In charge pumping, gate pulses drive a current through traps at a transistor's silicon–oxide interface. The current measures the trap density once the width $\Delta E$ of the contributing energy window is known. The simple formula is $\Delta E=-2kT\ln(rt)$, with $r=100\ \mathrm{s^{-1}}$ for this model device at 300 K. It takes the emission time $t$ from the threshold and flat-band voltages, $V_T$ and $V_{FB}$, and omits Euler's constant $\gamma=0.577$. The solid curve shows its error against the full analytic result, for 4 V pulses.

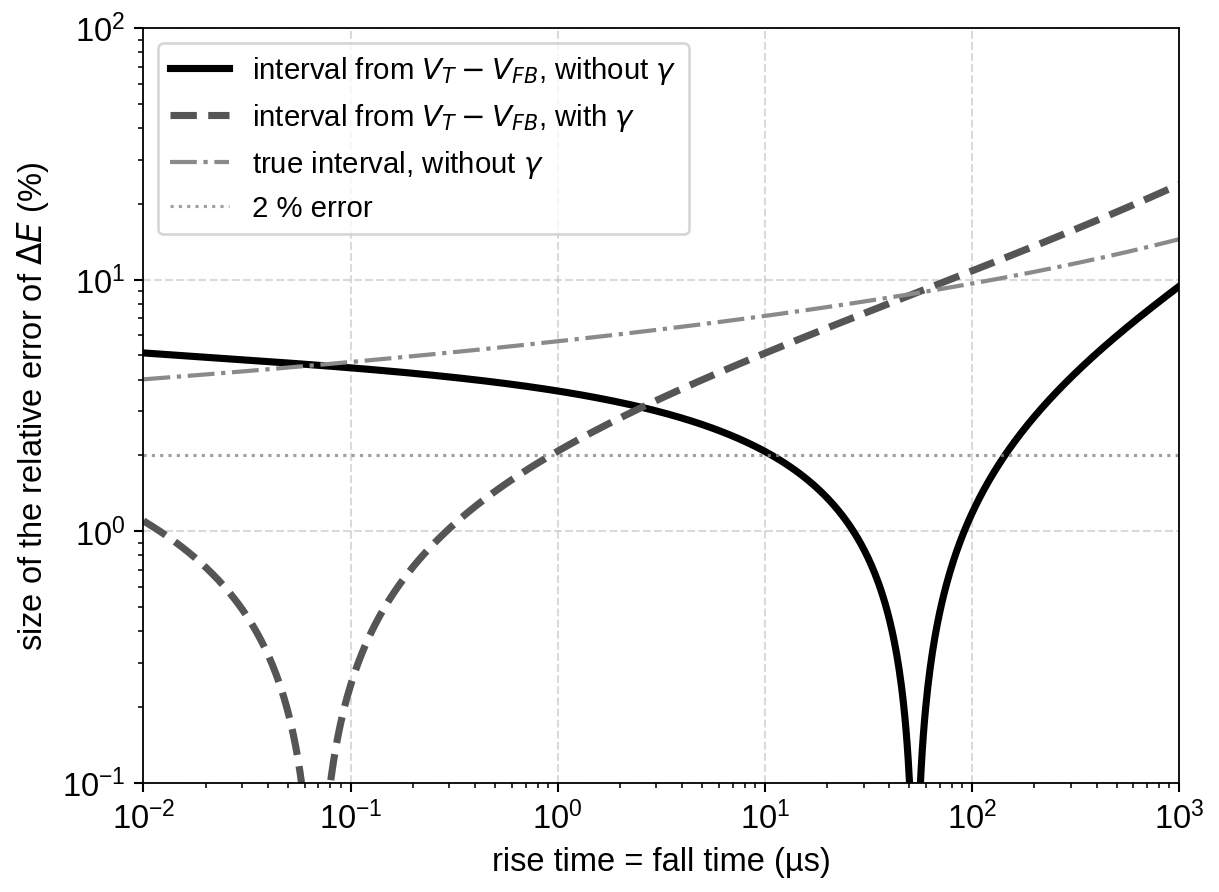

The solid curve lies below the dotted line from about 11 to 145 µs. What windows does that range cover? The dash-dotted curve is the omitted term alone, $2\gamma kT/\Delta E$, with $2\gamma kT=29.8$ meV. At the two limits it reads $7.3\pm0.2\,\%$ and $10.2\pm0.3\,\%$, so

$$\Delta E\approx\frac{29.8}{0.073}\approx410\pm10\ \text{meV},\qquad \Delta E\approx\frac{29.8}{0.102}\approx290\pm10\ \text{meV}.$$

For this device and pulse height, the simple formula is therefore good to 2% for windows of roughly 290–410 meV.

The reason stands directly above the solid curve's dip, where the other two curves cross. There the overlong emission time narrows the window by as much as the missing $\gamma$ widens it. Restoring $\gamma$ alone leaves the dashed error, which is larger throughout this range.